\section*{Minimum crosslinker loading for an insoluble underlayer}

A model novolac underlayer is baked with a hexafunctional melamine crosslinker and then meets the solvent of the next coat. How does the minimum crosslinker loading respond to a change in chain length, crosslinker functionality, extent of cure, chain-length distribution or number of free sites? And how much polymer stays when the loading is raised above that minimum?

\subsection*{Model and threshold}

The film contains $N_P$ chains with $f$ reactive sites (A) each and $N_X$ crosslinkers with $g$ reactive groups (B) each, where $f,g>2$. The results rest on four premises.
\begin{enumerate}
\item Each bond joins one A to one B. There are no A--A or B--B bonds.
\item Groups of one kind are equally reactive and react independently.
\item The film is treated as an infinite system, and its finite molecules contain no loops.
\item The solvent removes every finite molecule, leaves the infinite network (the gel) and breaks no bonds.
\end{enumerate}

Let $p_A$ and $p_B$ be the reacted fractions of the two kinds of group, and $r$ the crosslinker-to-polymer group ratio. Counting the bonds from either end gives
\begin{equation}
r=\frac{gN_X}{fN_P},\qquad p_A=r\,p_B .
\label{eq:balance}
\end{equation}

Enter a chain through one of its bonds. The chain has $f-1$ other sites, each bonded to a crosslinker with probability $p_A$. Each such crosslinker has $g-1$ other groups, each bonded to a new chain with probability $p_B$. One chain therefore leads on average to
\begin{equation}
\lambda=p_Ap_B(f-1)(g-1)=r\,p_B^2(f-1)(g-1)
\label{eq:lambda}
\end{equation}
new chains. After $n$ such steps the mean number is $\lambda^n$. The sum over all steps is finite for $\lambda<1$ and diverges at $\lambda=1$, which is the Flory--Stockmayer gel point:
\begin{equation}
p_Ap_B=\frac{1}{(f-1)(g-1)},\qquad
r_c=\frac{1}{p_B^2(f-1)(g-1)} .
\label{eq:gel}
\end{equation}
This point can be reached provided $p_A=r_cp_B\le 1$. The critical ratio $r_c$ is smallest when all crosslinker groups have reacted:
\begin{equation}
r_{\min}=\frac{1}{(f-1)(g-1)} .
\label{eq:rmin}
\end{equation}

Define the loading $w$ as crosslinker mass divided by polymer mass before the bake. With $M_X$ the mass of a crosslinker molecule and $M_0$ the polymer mass per reactive site,
\begin{equation}
w=r\,\frac{M_X}{gM_0},\qquad
w_c=\frac{M_X/g}{M_0\,p_B^2(f-1)(g-1)} .
\label{eq:mass}
\end{equation}

For the baseline take $g=6$, $p_B=1$ and the assumed values $f=20$, $M_0=120$~amu and $M_X=390$~amu. All numerical results belong to this model. Equations~(\ref{eq:rmin}) and~(\ref{eq:mass}) give $r_{\min}=0.0105$ and a threshold loading $w_0=0.570$\,\%. Each change below starts from this baseline.

\subsection*{Change 1: chains twice as long}

\emph{Reasoning.} At fixed loading and fixed $M_0$, the fraction of bonded sites stays the same. The number of onward sites per chain, $f-1$, slightly more than doubles. The threshold should fall to a little under half.

\emph{Calculation.} Replacing $f$ by $2f$ in Eq.~(\ref{eq:mass}) gives
\begin{equation}
\frac{w_c}{w_0}=\frac{f-1}{2f-1}=0.487 .
\end{equation}

\subsection*{Change 2: four groups per crosslinker instead of six}

\emph{Reasoning.} Assume a crosslinker with $g'=4$ and the same mass per group, $M_X/g$. A given loading then makes the same number of bonds, but each junction offers three onward paths instead of five. The threshold should rise in inverse proportion.

\emph{Calculation.} Equation~(\ref{eq:mass}) gives
\begin{equation}
\frac{w_c}{w_0}=\frac{g-1}{g'-1}=1.67 .
\end{equation}

\subsection*{Change 3: an incomplete cure}

\emph{Reasoning.} Let the bake stop at $p_B=0.8$. Unreacted groups cost twice: fewer polymer sites are bonded, and each crosslinker that is reached has fewer bonds leading on. Multiplying the loading by $1/p_B=1.25$ repairs the first loss but leaves the second, so the threshold should rise by more than this factor.

\emph{Calculation.} The conversion enters Eq.~(\ref{eq:mass}) squared:
\begin{equation}
\frac{w_c}{w_0}=\frac{1}{p_B^2}=1.56 .
\end{equation}
A film loaded between $w_0$ and this new threshold gels after a full cure, but dissolves completely after the shortened one.

\subsection*{Change 4: a broader chain-length distribution}

\emph{Reasoning.} Replace the uniform polymer by equal numbers of chains with an assumed 10 and 30 sites. The mean length and $M_0$ are unchanged. A bond lands on a chain with a probability proportional to its number of sites, so the long chains are entered more often. The threshold should fall.

\emph{Calculation.} With this weighting, $f$ in Eq.~(\ref{eq:lambda}) becomes
\begin{equation}
f_w=\frac{\langle f^2\rangle}{\langle f\rangle}
=\langle f\rangle+\frac{\sigma^2}{\langle f\rangle},
\label{eq:fw}
\end{equation}
where the brackets are number averages over chains and $\sigma^2$ is the variance of $f$. Any spread at fixed mean thus lowers the threshold. The blend has $f_w=25$, and
\begin{equation}
\frac{w_c}{w_0}=\frac{f-1}{f_w-1}=0.792 .
\end{equation}

\subsection*{Change 5: half of the sites blocked}

\emph{Reasoning.} Block sites at random, leaving each free with probability $s=0.5$, and assume that the chain mass is unchanged. At $p_B=1$ a given loading still makes the same number of bonds, and these still fall at random on the same chains. The threshold loading should not move, although the ratio of groups to free sites doubles.

\emph{Calculation.} The number of free sites per chain is binomial, with mean $sf$ and variance $s(1-s)f$. Equation~(\ref{eq:fw}) gives $f_w-1=s(f-1)$, while the mass per free site becomes $M_0/s$. Hence
\begin{equation}
r_c=\frac{r_{\min}}{s},\qquad
w_c=\frac{r_{\min}}{s}\,\frac{M_X}{g\,M_0/s}=w_0 .
\end{equation}
The cancellation holds while enough sites remain to consume all crosslinker groups, that is, for $s\ge r_{\min}$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $r_c$ & $w_c$ (\%) & $w_c/w_0$ \\
\hline
Baseline & 0.0105 & 0.570 & 1 \\
Longer chains & 0.00513 & 0.278 & 0.487 \\
Four groups & 0.0175 & 0.950 & 1.67 \\
Incomplete cure & 0.0164 & 0.891 & 1.56 \\
Broader distribution & 0.00833 & 0.451 & 0.792 \\
Blocked sites & 0.0211 & 0.570 & 1 \\
\hline
\end{tabular}
\end{center}

\subsection*{Change 6: a loading above the threshold}

\emph{Reasoning.} Doubling the baseline loading gives $\lambda=2$, so a gel forms. A chain with no bond still dissolves, and at $p_B=1$ such chains make up a fraction $(1-r)^f$, here 65.3\,\%. Less than half of the polymer can therefore stay.

\emph{Calculation.} Let $u$ be the probability that a given polymer site does not lead outward to the infinite network. Either the site is unreacted, or each of the other $g-1$ groups of its crosslinker is a dead end. A group is a dead end if it is unreacted or if it joins a chain whose other $f-1$ sites all fail to lead to the network. Thus
\begin{equation}
u=1-p_A+p_A\left(1-p_B+p_Bu^{f-1}\right)^{g-1},\qquad G=1-u^f ,
\label{eq:u}
\end{equation}
where $G$ is the fraction of the polymer retained in the gel. By the extinction theorem for branching processes, $u$ is the smallest root between 0 and 1. The right-hand side of the equation for $u$ is convex, equals 1 at $u=1$ and has slope $\lambda$ there. A root below 1 therefore exists if $\lambda>1$, and there is none if $\lambda\le1$. At the threshold itself $G=0$: Eq.~(\ref{eq:rmin}) marks the onset of insolubility.

Solving Eq.~(\ref{eq:u}) for the baseline materials gives $G=28.8$\,\% at $2w_0$, $G=65.9$\,\% at $5w_0$ and $G=89.2$\,\% at $10w_0$. For a prescribed retention at $p_B=1$, the same equation inverts to
\begin{equation}
r=\frac{1-u}{1-u^{(f-1)(g-1)}},\qquad u=(1-G)^{1/f} .
\label{eq:target}
\end{equation}
This ratio tends to $r_{\min}$ as $G\to0$. Retaining 99\,\% of the polymer requires $r=0.206$, a loading of 11.1\,\%, which is 19.5 times the threshold.

At this target the denominator in Eq.~(\ref{eq:target}) is close to 1 for both six and four groups per crosslinker. Then $r$ is close to $1-u$, the value at which the unbonded chains alone account for the permitted loss. Going from six groups to four at equal mass per group multiplies the target loading by 1.000, although it multiplies the threshold by 1.67. Doubling the chain length lowers both: the target loading by a factor of 0.529 and the threshold by a factor of 0.487.

Compared with the baseline ($f=20$, $g=6$), a crosslinker with four groups starts the gel later but reaches high retention at almost the same loading, whereas chains twice as long shift the whole curve to lower loadings. The figure shows the retained fraction $G$ from Eq.~(\ref{eq:u}) against the loading $w$, at $p_B=1$ and with $M_0$ and $M_X/g$ held fixed. Both curves for $f=20$ rise from zero at their own thresholds and then merge with the upper bound $1-(1-r)^f$, at which only the unbonded chains dissolve.

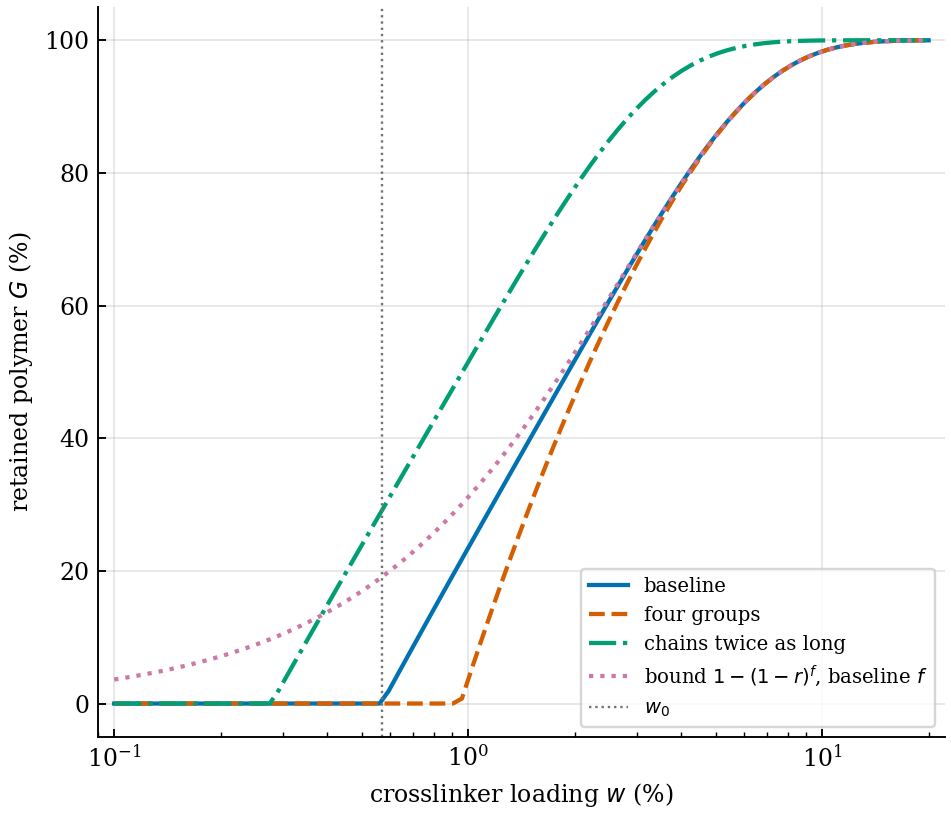

